\section{Landing point of a 270-degree electron beam}

An electron of charge $-e$ and mass $m$ leaves an emitter at the origin with kinetic energy $eV$, where $V>0$ is the accelerating voltage. The $x$ axis is horizontal, the $y$ axis points upward, and a uniform magnetic field $\mathbf B=B\hat{\mathbf z}$ with $B>0$ fills the space. The following premises hold throughout: the accelerating gap is short enough to be treated as a point, the electron starts from rest in it, no electric field acts after it, and the motion stays in the $xy$ plane. The mechanics is nonrelativistic until the last part of Problem 6.

\subsection*{Problem 1: The orbit and its radius}

The electron is launched along $+x$. Find its orbit and express the radius through $V$ and $B$.

\paragraph{Solution.} The force is $-e\,\mathbf v\times\mathbf B$. With $\omega=eB/m$, its components give
\begin{equation}
\dot v_x=-\omega v_y,\qquad \dot v_y=\omega v_x .
\end{equation}
For the initial velocity $(v,0)$ the solution is $v_x=v\cos\omega t$, $v_y=v\sin\omega t$. The velocity keeps its magnitude and turns counterclockwise through the angle $\theta=\omega t$. Integration from the origin gives
\begin{equation}
x=r\sin\theta,\qquad y=r(1-\cos\theta),\qquad r=\frac{v}{\omega}=\frac{mv}{eB}.
\label{eq:orbit}
\end{equation}
This is a circle of radius $r$ whose centre lies at $(0,r)$, directly above the emitter. Energy conservation in the gap, $mv^2/2=eV$, gives $v=\sqrt{2eV/m}$, and therefore
\begin{equation}
r=\frac{1}{B}\sqrt{\frac{2mV}{e}} .
\label{eq:radius}
\end{equation}

\subsection*{Problem 2: Where the beam comes down vertically}

Find the point at which the beam first travels vertically downward, and the angle through which it has then turned.

\paragraph{Solution.} The direction of travel is $(\cos\theta,\sin\theta)$. It equals $(0,-1)$ for the first time at $\theta=3\pi/2$, which is 270 degrees. Equation~(\ref{eq:orbit}) then gives
\begin{equation}
x=-r,\qquad y=r .
\label{eq:landing}
\end{equation}
The landing point is one gyroradius above the emitter and one gyroradius to its side, on the side opposite to the launch direction. Its straight-line distance from the emitter is $\sqrt2\,r$.

A level melt surface at height $h$ therefore receives the beam at normal incidence if $r=h$. The beam also crosses this height on its way up, at $\theta=\pi/2$ and $x=+r$. The surface is accordingly taken to exist at $x<0$, with free passage at $x>0$.

\subsection*{Problem 3: A change of voltage}

The surface stays at height $h$. At the voltage $V_0$ the radius equals $h$. Find the horizontal distance $X=-x$ between emitter and spot at another voltage $V$, with $B$ unchanged, and expand it for a small change.

\paragraph{Solution.} The landing point lies on the circle of radius $r$ about $(0,r)$, so that $X^2+(h-r)^2=r^2$. The descending part of the orbit has $x<0$, which selects the positive root
\begin{equation}
X=\sqrt{2rh-h^2},\qquad r>\frac h2 .
\label{eq:Xr}
\end{equation}
The condition states that the top of the circle, at height $2r$, lies above the surface. At fixed $B$, equation~(\ref{eq:radius}) gives $r=h\sqrt{V/V_0}$, and hence
\begin{equation}
X=h\sqrt{2\sqrt{V/V_0}-1},\qquad V>\frac{V_0}{4}.
\label{eq:XV}
\end{equation}
Let $\delta=(V-V_0)/V_0$. The expansion $2\sqrt{1+\delta}-1=1+\delta-\delta^2/4+\dots$ leads to
\begin{equation}
X=h\left(1+\frac{\delta}{2}-\frac{\delta^2}{4}+\dots\right).
\label{eq:Vseries}
\end{equation}
To first order the spot moves by
\begin{equation}
dX=\frac{h}{2}\,\frac{dV}{V_0},
\end{equation}
away from the emitter when the voltage rises. This equals the change $dr$ of the radius. The vertical landing point of the enlarged orbit lies higher by $dr$ as well, but the beam is vertical there, so its descent to the fixed surface adds no horizontal displacement in first order.

\subsection*{Problem 4: A change of launch angle}

The launch direction is now tilted upward by an angle $\alpha$ in the plane of the orbit. Find $X$ for general $r$, then set $r=h$ and expand for small $\alpha$.

\paragraph{Solution.} Let $\varphi$ be the angle of the velocity from the $x$ axis. It starts at $\alpha$ and grows at the rate $\omega$. Integration of the velocity gives
\begin{equation}
x=r(\sin\varphi-\sin\alpha),\qquad y=r(\cos\alpha-\cos\varphi).
\label{eq:tilted}
\end{equation}
At the surface $y=h$, so $\cos\varphi=\cos\alpha-h/r$. The beam descends there, which requires $\sin\varphi<0$. Therefore
\begin{equation}
X=r\sin\alpha+\sqrt{r^2-(h-r\cos\alpha)^2},\qquad |h-r\cos\alpha|<r .
\label{eq:general}
\end{equation}
For $r=h$ this becomes
\begin{equation}
X=h\left[\sin\alpha+\sqrt{1-(1-\cos\alpha)^2}\right].
\label{eq:Xalpha}
\end{equation}
Since $1-\cos\alpha$ is of second order, the root differs from 1 in fourth order. Hence
\begin{equation}
X=h\left(1+\alpha-\frac{\alpha^3}{6}+\dots\right),\qquad dX=h\,\alpha ,
\end{equation}
with $\alpha$ in radians. An upward tilt moves the spot away from the emitter.

The geometry gives the same answer. The tilt rotates the whole orbit about the emitter, which carries the point $(-h,h)$ to $(-h-h\alpha,\,h-h\alpha)$ in first order. The return to the height $h$ follows a nearly vertical path and leaves the horizontal displacement $-h\alpha$ unchanged in that order.

The root in equation~(\ref{eq:Xalpha}) is even in $\alpha$. Two rays launched at $+\alpha$ and $-\alpha$ consequently land at a separation
\begin{equation}
X(\alpha)-X(-\alpha)=2h\sin\alpha .
\label{eq:width}
\end{equation}
The separation is linear in $\alpha$ for small angles, so the three-quarter turn does not focus an in-plane angular spread to first order.

\subsection*{Problem 5: Steering with the field}

Let $V$, $B$ and $\alpha$ all change slightly from the values $V_0$, $B_0$ and $0$ at which $r=h$. Find the total displacement of the spot. Then find the field that places the spot at a prescribed distance $X$ when $V=V_0$ and $\alpha=0$.

\paragraph{Solution.} The logarithmic differential of equation~(\ref{eq:radius}) is
\begin{equation}
\frac{dr}{r}=\frac{dV}{2V}-\frac{dB}{B}.
\end{equation}
At $r=h$ and $\alpha=0$, equation~(\ref{eq:general}) has the derivatives $\partial X/\partial r=1$ and $\partial X/\partial\alpha=h$. Together they give
\begin{equation}
dX=h\left(\frac{dV}{2V_0}-\frac{dB}{B_0}+\alpha\right).
\label{eq:total}
\end{equation}
The spot stays in place to first order if $dB/B_0=dV/(2V_0)+\alpha$.

For a finite displacement by the field, $r=hB_0/B$ is inserted into equation~(\ref{eq:Xr}), with the result $X^2=h^2(2B_0/B-1)$. Solving for the field gives
\begin{equation}
B=\frac{2B_0}{1+(X/h)^2}.
\label{eq:steer}
\end{equation}
A weaker field moves the spot away from the emitter.

\subsection*{Problem 6: A small-pocket source at 4 kV}

A model source runs at 4 kV. Its melt surface is level and lies at an assumed height $h=$ 30 mm above the emitter. The pocket has an assumed radius $a=$ 8 mm, and its centre is the nominal landing point.

(a) Find the field and the position of the pocket centre. (b) The voltage rises by an assumed 80 V, and the launch direction tilts upward by an assumed 0.02 rad. Find the displacement for each change alone and for both together. (c) Find the fields that put the spot on the two pocket rims in the plane of the orbit. (d) Find the relativistic correction to the field.

\paragraph{Solution.} (a) Vertical landing requires $r=h$. Equation~(\ref{eq:radius}) gives
\begin{equation}
B_0=\frac1h\sqrt{\frac{2mV_0}{e}},
\end{equation}
which is 7.109 mT. By equation~(\ref{eq:landing}), the pocket centre lies 30 mm above the emitter and 30 mm to its side, opposite to the launch direction.

(b) The first-order displacements are
\begin{equation}
\Delta X_V=\frac{h}{2}\frac{\Delta V}{V_0},\qquad \Delta X_\alpha=h\alpha .
\end{equation}
They amount to 0.300 mm for the voltage and 0.600 mm for the tilt. Both point away from the emitter, and their sum is 0.900 mm. Equation~(\ref{eq:general}), evaluated with both changes and without expansion, gives 0.903 mm. The spot centre remains inside the pocket.

If the launch directions instead fill the range from $-\alpha$ to $+\alpha$ at the nominal voltage, equation~(\ref{eq:width}) puts the two edge rays 1.20 mm apart on the melt.

(c) The far rim lies at $X=h+a$ and the near rim at $X=h-a$. Equation~(\ref{eq:steer}) gives 5.46 mT for the far rim and 9.25 mT for the near rim. The field must rise by 2.14 mT to reach the near rim, but fall by 1.65 mT to reach the far one. Equal displacements to the two sides thus need unequal field steps.

The horizontal distance $X$ between emitter and spot is plotted against the field $B$ at $V_0=$ 4 kV, $h=$ 30 mm and $\alpha=0$, together with its first-order approximation about $B_0$. The full curve is steeper on the weak-field side, so it meets the far rim at a smaller field step from $B_0$ than the near rim. The first-order line touches it at $B_0$ and lies below it on both sides.

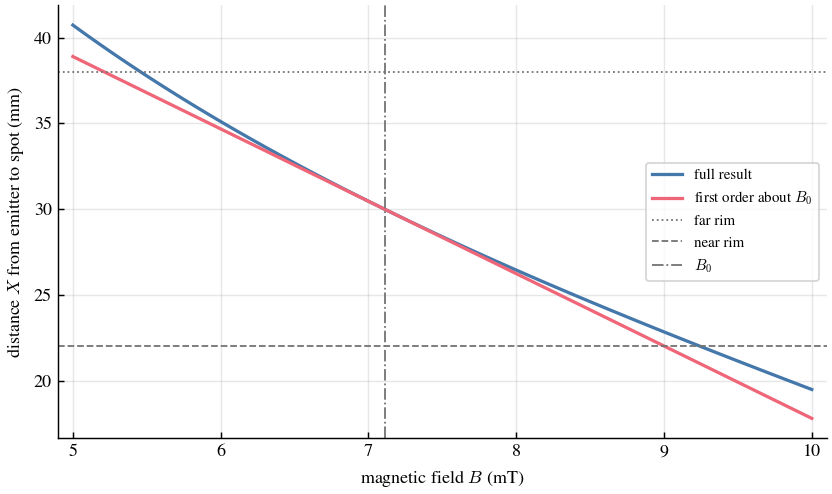

(d) The relativistic momentum $p$ follows from $(mc^2+eV_0)^2=p^2c^2+m^2c^4$, where $m$ is the rest mass:
\begin{equation}
p=\sqrt{2meV_0}\;\kappa,\qquad \kappa=\sqrt{1+\frac{eV_0}{2mc^2}} .
\end{equation}
A static magnetic field leaves the speed unchanged, so the orbit remains a circle with $r=p/(eB)$. Landing at $r=h$ then requires the field $\kappa B_0$, which is 7.123 mT. If the field is left at $B_0$, the radius is $\kappa h$, and equation~(\ref{eq:Xr}) places the spot
\begin{equation}
\Delta X_{\mathrm{rel}}=h\left(\sqrt{2\kappa-1}-1\right)
\end{equation}
beyond the pocket centre. This is 0.0586 mm, less than the displacement caused by the voltage change in part (b).